# Two-level voltage step without residual ringing

## Statement

A rigid plate of mass $m$ is held by a linear spring of stiffness $k$ at a distance $g$ from a fixed electrode. Plate and electrode form a parallel-plate capacitor of area $A$, filled with a medium of permittivity $\varepsilon$. The travel $x$ is measured toward the electrode, so that the gap is $g-x$. The plate is undamped, and until $t=0$ it rests at $x=0$ with no voltage applied.

Choose a target travel $x_f$ with $0<x_f<g/3$. Apply the voltage $V_1$ from $t=0$ until the first zero of the velocity, at $t=t_1$, and the holding voltage $V_h$ from then on, where

$$V_1^2=\frac{k\,g\,x_f\,(g-x_f)}{\varepsilon A},\qquad V_h^2=\frac{2k\,x_f\,(g-x_f)^2}{\varepsilon A}.\tag{1}$$

Then the plate moves monotonically from $0$ to $x_f$, arrives at $t_1$, and stays there at rest in stable equilibrium. The two levels are in the ratio

$$\frac{V_1^2}{V_h^2}=\frac{g}{2(g-x_f)},\tag{2}$$

which lies between $1/2$ and $3/4$, so the first level is the lower one. With $u_f=x_f/g$ and $\omega_0=\sqrt{k/m}$, the switching time is

$$t_1=\frac{2}{\omega_0}\int_0^{\pi/2}\sqrt{\frac{1-u_f\sin^2\theta}{1-u_f-u_f\sin^2\theta}}\;d\theta .\tag{3}$$

Among drives made of two successive constant levels, the magnitudes in (1) are necessary for the plate to remain at $x_f$ from the switch onward, and $t_1$ is the earliest switching time that achieves this.

## Premises and conventions

1. The plate translates along one coordinate $x<g$ and stays parallel to the electrode. Its mass $m$ is constant, and the spring exerts the force $-kx$.
2. The capacitance is $C(x)=\varepsilon A/(g-x)$ with constant $\varepsilon$. The field is electrostatic, uniform and confined to the gap.
3. An ideal source fixes the potential difference $V$ across the gap and changes it instantaneously at each step.
4. The spring force and the electrostatic force make up the whole force on the plate. There is no damping.
5. The initial state is $x=0$, $\dot x=0$.

A dot denotes $d/dt$. The force turns out to depend on $V^2$, so all voltages are taken as positive. "Ringing" means any oscillation about $x_f$ that remains after the last voltage step. The statement holds under these five premises together with $0<x_f<g/3$.

## Proof

### Step 1. Equation of motion

Let the plate move by $dx$ at fixed voltage. The charge $Q=CV$ changes by $V\,dC$, so the source does the work $V\,dQ=V^2dC$. The field energy $\tfrac12CV^2$ rises by $\tfrac12V^2dC$. By conservation of energy, the remainder is the work $F\,dx$ that the electrostatic force does on the plate. Hence

$$F=\frac12V^2\frac{dC}{dx}=\frac{\varepsilon AV^2}{2(g-x)^2},$$

directed toward the electrode. Newton's second law gives

$$m\ddot x+kx=\frac{\varepsilon AV^2}{2(g-x)^2}.$$

Introduce the scaled travel, time and load

$$u=\frac xg,\qquad \tau=\omega_0t,\qquad \beta=\frac{\varepsilon AV^2}{2kg^3},\tag{4}$$

and let a prime denote $d/d\tau$. Division of the equation of motion by $kg$ gives

$$u''=-u+\frac{\beta}{(1-u)^2}.\tag{5}$$

The loads belonging to $V_1$ and $V_h$ are written $\beta_1$ and $\beta_h$.

Two properties of (5) are used below. First, for constant $\beta$ its right side is a smooth function of $u$ on $u<1$. By the Picard–Lindelöf theorem, position and velocity at one instant then determine the motion uniquely. Second, the right side stays bounded during a voltage step, so the step delivers no impulse. Position and velocity are therefore continuous across the step, while the acceleration jumps.

### Step 2. Energy integral

For constant $\beta$, the right side of (5) equals $-\partial U/\partial u$, with the potential

$$U(u;\beta)=\frac{u^2}{2}-\frac{\beta u}{1-u}.\tag{6}$$

This follows from $\frac{d}{du}\frac{u}{1-u}=\frac{1}{(1-u)^2}$. The additive constant has been chosen so that $U(0;\beta)=0$, and the unit of energy is $kg^2$.

Multiplying (5) by $u'$ shows that $\tfrac12u'^2+U$ is constant as long as the voltage is constant. For a start from rest at $u=0$ this constant is zero, so that

$$u'^2=\frac{2\beta u}{1-u}-u^2=\frac{u\,\bigl[\,2\beta-u(1-u)\,\bigr]}{1-u}.\tag{7}$$

### Step 3. The holding level

Suppose that the plate stays at $u_f$ after the switch. Its acceleration is then zero, and (5) requires

$$\beta_h=u_f(1-u_f)^2.\tag{8}$$

By (4), $V_h^2=2kg^3\beta_h/(\varepsilon A)$. Since $g^3u_f(1-u_f)^2=x_f(g-x_f)^2$, this is the second formula of (1).

To decide the stability of this equilibrium, compare the potential at $u$ with its value at $u_f$. Using

$$\frac{u}{1-u}-\frac{u_f}{1-u_f}=\frac{u-u_f}{(1-u)(1-u_f)}\tag{9}$$

and (8), one finds

$$U(u;\beta_h)-U(u_f;\beta_h)=\frac{u-u_f}{2(1-u)}\Bigl[(u+u_f)(1-u)-2u_f(1-u_f)\Bigr].$$

The square bracket expands to $(u-u_f)-(u^2+uu_f-2u_f^2)$, and the second term factors as $(u-u_f)(u+2u_f)$. Therefore

$$U(u;\beta_h)-U(u_f;\beta_h)=\frac{(u-u_f)^2\,(1-2u_f-u)}{2(1-u)}.\tag{10}$$

At $u=u_f$ the factor $1-2u_f-u$ equals $1-3u_f$, and three cases arise.

- For $u_f<1/3$ the potential has a strict minimum at $u_f$. The equilibrium is stable by the Lagrange–Dirichlet theorem.
- For $u_f=1/3$ the right side of (10) is $-(u-\tfrac13)^3/[2(1-u)]$, which falls steadily for $u>1/3$. A plate displaced toward the electrode moves on, so the equilibrium is unstable.
- For $u_f>1/3$ the potential has a maximum at $u_f$, and the equilibrium is unstable.

This is the origin of the condition $x_f<g/3$. In the stable case, (10) is $\tfrac12\Omega^2(u-u_f)^2$ to second order in $u-u_f$, with

$$\Omega^2=\frac{1-3u_f}{1-u_f}.\tag{11}$$

Small oscillations about the target thus have the angular frequency $\Omega\omega_0$.

The derivative of (8) is $d\beta_h/du_f=(1-u_f)(1-3u_f)$. The holding load therefore rises monotonically over the stable range and reaches its maximum $4/27$ at $u_f=1/3$. Every stable target has a holding voltage below the corresponding static pull-in voltage

$$V_{\mathrm{PI}}=\sqrt{\frac{8kg^3}{27\,\varepsilon A}}.\tag{12}$$

### Step 4. The first level

Position and velocity are continuous at the switch. A plate that rests at $u_f$ just after the switch must therefore be at $u_f$ with zero velocity just before it. Setting $u'=0$ at $u=u_f>0$ in (7) gives

$$\beta_1=\tfrac12u_f(1-u_f).\tag{13}$$

By (4), $V_1^2=kg^3u_f(1-u_f)/(\varepsilon A)$. Since $g^3u_f(1-u_f)=g\,x_f(g-x_f)$, this is the first formula of (1). In dimensional form, condition (13) reads

$$\tfrac12V_1^2\,\bigl[C(x_f)-C(0)\bigr]=\tfrac12kx_f^2 .$$

The first level is thus fixed by a balance of work: the electrostatic force supplies over the stroke the energy that the spring stores at its end. The holding level is fixed by a balance of forces at the end point.

It remains to show that the plate reaches $u_f$ without stopping earlier. With (13), the bracket in (7) becomes

$$u_f(1-u_f)-u(1-u)=(u_f-u)(1-u_f-u),$$

so that

$$u'^2=\frac{u\,(u_f-u)\,(1-u_f-u)}{1-u}.\tag{14}$$

The zeros of the right side are $0$, $u_f$ and $1-u_f$. For $u_f<1/2$, which includes the stable range, they lie in this order, and every factor in (14) is positive on $0<u<u_f$. At the start the acceleration is $u''=\beta_1>0$, so the plate leaves $u=0$ toward the electrode. Its velocity cannot vanish before $u_f$ and hence stays positive. The motion is monotonic, and the first zero of the velocity after the start lies at $u_f$.

### Step 5. The switching time

Take the positive root of (14) and separate the variables. The scaled duration of the stroke is

$$\tau_1=\omega_0t_1=\int_0^{u_f}\sqrt{\frac{1-u}{u\,(u_f-u)\,(1-u_f-u)}}\;du .$$

Substitute $u=u_f\sin^2\theta$ with $0\le\theta\le\pi/2$. Then $du=2u_f\sin\theta\cos\theta\,d\theta$ and $\sqrt{u(u_f-u)}=u_f\sin\theta\cos\theta$, so the singular factors at both ends cancel. The whole stroke takes the parametric form

$$u=u_f\sin^2\theta,\qquad \tau=2\int_0^{\theta}G(\phi)\,d\phi,\qquad G(\phi)=\sqrt{\frac{1-u_f\sin^2\phi}{1-u_f-u_f\sin^2\phi}}.\tag{15}$$

Setting $\theta=\pi/2$ gives (3).

Because $G^2=1+u_f/(1-u_f-u_f\sin^2\phi)$, the function $G$ increases from $\phi=0$ to $\phi=\pi/2$. Its two end values bound the integral:

$$\frac{\pi}{\sqrt{1-u_f}}<\omega_0t_1<\pi\sqrt{\frac{1-u_f}{1-2u_f}}.\tag{16}$$

The arrival time is therefore finite, and it is longer than the half period $\pi/\omega_0$ of the plate without voltage.

For short strokes, write $G=[1-u_f/(1-u_f\sin^2\phi)]^{-1/2}$ and expand in $u_f$:

$$G=1+\tfrac12u_f+\left(\tfrac38+\tfrac12\sin^2\phi\right)u_f^2+O(u_f^3).$$

The mean of $\sin^2\phi$ over the interval is $1/2$, which gives

$$\omega_0t_1=\pi\left[1+\tfrac12u_f+\tfrac58u_f^2+O(u_f^3)\right].\tag{17}$$

### Step 6. The switch and the state after it

Just before $\tau_1$, equations (5) and (13) give the acceleration

$$u''=-u_f+\frac{u_f}{2(1-u_f)}=-b,\qquad b=\frac{u_f(1-2u_f)}{2(1-u_f)}>0.\tag{18}$$

The spring force exceeds the electrostatic force, and under $V_1$ the plate would turn back. The switch raises the load by

$$\beta_h-\beta_1=\tfrac12u_f(1-u_f)(1-2u_f).\tag{19}$$

This adds $(\beta_h-\beta_1)/(1-u_f)^2=b$ to the acceleration and so brings it to zero.

After the switch the plate obeys (5) with $\beta=\beta_h$, starting from $u=u_f$ and $u'=0$. The constant function $u=u_f$ satisfies this equation and these initial values. By uniqueness it is the motion for all $\tau\ge\tau_1$. No ringing remains, and by Step 3 the final state is stable.

Dividing (13) by (8) gives

$$\frac{V_1^2}{V_h^2}=\frac{\beta_1}{\beta_h}=\frac{1}{2(1-u_f)}=\frac{g}{2(g-x_f)},$$

which is (2). This ratio increases from $1/2$ to $3/4$ as $u_f$ runs from $0$ to $1/3$.

Steps 3 and 4 obtained both levels as necessary conditions, so no other pair of magnitudes serves. As for the timing, (5) at constant load is unchanged by time reversal. If $V_1$ is left on, the motion is therefore symmetric about $\tau_1$, returns to rest at $u=0$ at $2\tau_1$, and repeats. The state $u=u_f$, $u'=0$ occurs at the odd multiples of $\tau_1$, of which $\tau_1$ is the earliest. This completes the proof.

## Consequences

### Return stroke

Let the plate rest at $x_f$ under $V_h$, and lower the voltage to $V_1$. The plate is then at the upper turning point of the periodic motion found in Step 6, and it reaches $x=0$ with zero velocity after the time $t_1$. Removing the voltage at that instant leaves it in equilibrium. The same level $V_1$ and the same duration $t_1$ thus serve for both directions.

### A single step to the holding voltage

If $V_h$ is applied at $t=0$ and kept on, (7) holds with $\beta=\beta_h$. A turning point $u_m$ must satisfy $u_m(1-u_m)=2\beta_h$, and the smaller root is

$$u_m=\tfrac12\left[1-\sqrt{1-8u_f(1-u_f)^2}\,\right].\tag{20}$$

The radicand factors as $(1-2u_f)(1-6u_f+4u_f^2)$. Within the stable range it is positive for $u_f<u_c$, where $u_c=(3-\sqrt5)/4$, or 0.191.

For $u_f<u_c$ the plate oscillates between $0$ and $u_m$ without decay. For $u_c<u_f<1/3$ one has $2\beta_h>1/4$, whereas $u(1-u)\le1/4$. The bracket in (7) then stays positive across the whole gap, and the plate strikes the electrode although $V_h<V_{\mathrm{PI}}$. The two-level drive reaches these targets too, since the proof covers all $u_f<1/3$.

### Error in the switching time

Let the levels be those of (1), but let the switch occur at $t_1+\delta t$, when the plate is at $u_s$. Its kinetic energy at that moment is $-U(u_s;\beta_1)$, by Step 2. Its energy above the minimum of the holding potential is therefore

$$W=U(u_s;\beta_h)-U(u_s;\beta_1)-U(u_f;\beta_h).$$

By (13), $U(u_f;\beta_1)=0$, so this term may be added on the right. The spring energies then cancel in pairs, and (9) and (19) give

$$W=(\beta_h-\beta_1)\left[\frac{u_f}{1-u_f}-\frac{u_s}{1-u_s}\right]=\frac{u_f(1-2u_f)(u_f-u_s)}{2(1-u_s)}.$$

Near the turning point, (18) gives $u_f-u_s=\tfrac12b(\omega_0\delta t)^2$ to leading order, so that $W=\tfrac12b^2(\omega_0\delta t)^2$. A small oscillation of amplitude $a$ in $x$ has the energy $\tfrac12\Omega^2(a/g)^2$. Equating the two energies gives $a=gb\,\omega_0|\delta t|/\Omega$. With (11) and (18), the ringing amplitude at fixed $u_f<1/3$ is, to first order in $|\delta t|$,

$$a_t=x_f\,\frac{1-2u_f}{2\sqrt{(1-u_f)(1-3u_f)}}\;\omega_0|\delta t|.\tag{21}$$

### Error in the first level

Let the first level be $V_1+\delta V_1$, and let the switch to the correct $V_h$ occur at the actual first zero of the velocity. Relation (13) now ties the changed load to a changed turning point $u_f+\delta u$. Its differential is $\delta\beta_1=\tfrac12(1-2u_f)\,\delta u$, and (4) gives $\delta\beta_1/\beta_1=2\,\delta V_1/V_1$. The plate enters the holding phase at rest, displaced by $g\,\delta u$ from its equilibrium. To first order it rings with the amplitude

$$a_V=x_f\,\frac{2(1-u_f)}{1-2u_f}\,\frac{|\delta V_1|}{V_1}.\tag{22}$$

## Numerical illustration: retuning a silicon Fabry–Perot filter

**Optical model.** The plate is the movable silicon mirror of a Fabry–Perot filter, and the fixed mirror is the electrode. The cavity is evacuated, so $\varepsilon=\varepsilon_0$, and the optical gap is taken equal to the electrical gap. Light enters at normal incidence, and each mirror is assumed to reflect with a phase of $\pi$ at all wavelengths. A transmission peak requires a round-trip phase that is a multiple of $2\pi$, so the peak of order $N$ lies at

$$\lambda=\frac{2(g-x)}{N}=\lambda_0(1-u),\qquad \lambda_0=\frac{2g}{N}.$$

The peak of order 2 is to be moved from 1600 nm to 1400 nm. This sets the rest gap $g$ to 1600 nm and the travel $x_f$ to 200 nm. The scaled target $u_f$ is 0.125, inside the stable range.

**Mechanical model.** The mirror has an assumed mass of 2.0 × 10⁻⁹ kg and an assumed electrode area of 0.1 mm². It hangs on four silicon beams along cube axes, with an assumed length $L$ of 100 µm, width $w$ of 5 µm and thickness $d$ of 2 µm in the direction of motion. The beams are treated as massless Euler–Bernoulli beams, clamped at one end and guided at the other. All results below belong to this model.

Each beam has the stiffness $12EI/L^3$, with Young's modulus $E$ and $I=wd^3/12$. Under uniaxial stress along a cube axis, the transverse stresses vanish when each transverse strain is $-C_{12}/(C_{11}+C_{12})$ times the axial strain. Hence

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},\qquad k=\frac{4Ewd^3}{L^3}.$$

The compiled elastic constants of silicon (Oses 2018) are 165.64 GPa for $C_{11}$ and 63.94 GPa for $C_{12}$. They give a modulus of 130 GPa, a stiffness of 20.8 N/m and a natural frequency $\omega_0/2\pi$ of 16.2 kHz.

**Drive.** Equation (1) gives a first level $V_1$ of 3.24 V and a holding level $V_h$ of 4.29 V. The ratio (2) of their squares is 0.571, and the pull-in voltage (12) is 5.34 V. Quadrature of (3) gives a switching time $t_1$ of 33.09 µs. The bounds (16) are 32.93 µs and 33.27 µs, and the three terms of (17) give 33.03 µs.

The stroke follows from (14) and (15):

| $x/x_f$ | Time (µs) | Speed (mm/s) | Peak wavelength (nm) |
|---|---|---|---|
| 0 | 0 | 0 | 1600 |
| 1/4 | 11.0 | 8.24 | 1550 |
| 1/2 | 16.5 | 9.49 | 1500 |
| 3/4 | 22.0 | 8.20 | 1450 |
| 1 | 33.1 | 0 | 1400 |

**Tolerances.** A ringing amplitude $a$ of the mirror moves the peak with the amplitude $2a/N$. By (21), a timing error of 0.2 µs leaves a wavelength oscillation of amplitude 2.1 nm. By (22), an error of 0.1 % in the first level leaves one of amplitude 0.47 nm. Both oscillations have the frequency $\Omega\omega_0/2\pi$, which is 13.7 kHz.

**Comparison with a single step.** Here $u_f<u_c$, so a single step to $V_h$ makes the mirror oscillate. By (20) it swings out to 413 nm, more than twice the intended travel, and the peak sweeps back and forth between 1600 nm and 1187 nm. The two-level drive brings the peak to 1400 nm in 33.1 µs and leaves it there at rest.

The mirror levels off at $x_f$ = 200 nm and stays there under the two-level drive, whereas after a single step it keeps swinging between $0$ and 413 nm. The curves show the travel against time for the same holding voltage of 4.29 V. They follow from (15), up to $t_1$ for the two-level drive and with $u_m$ in place of $u_f$ for the single step.

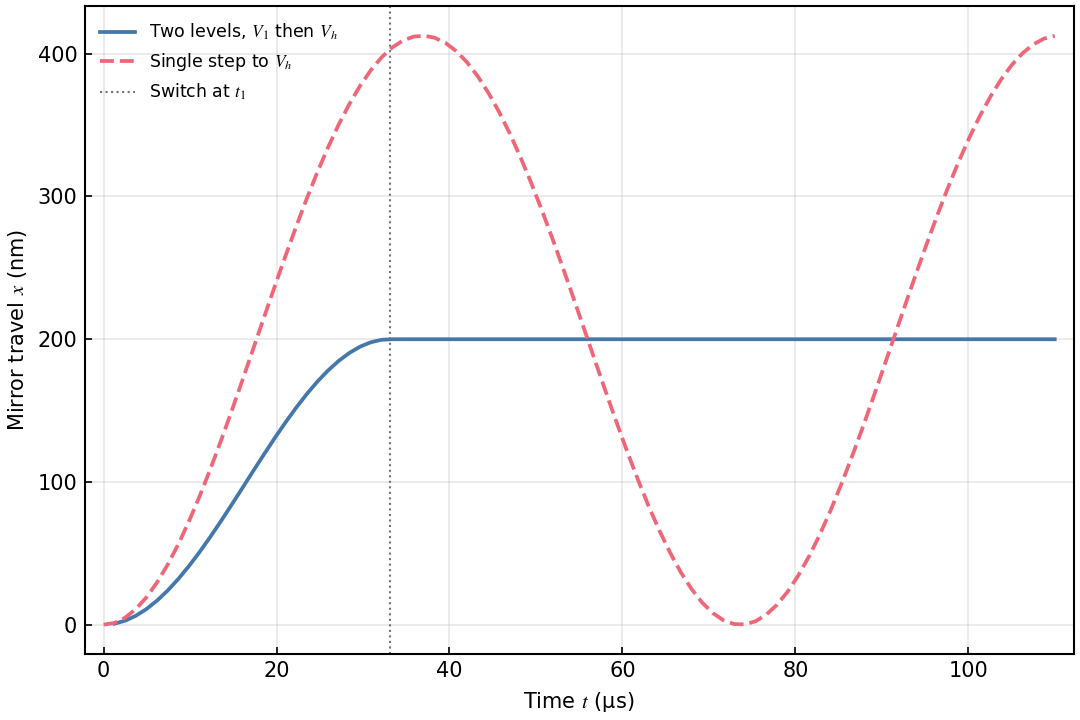

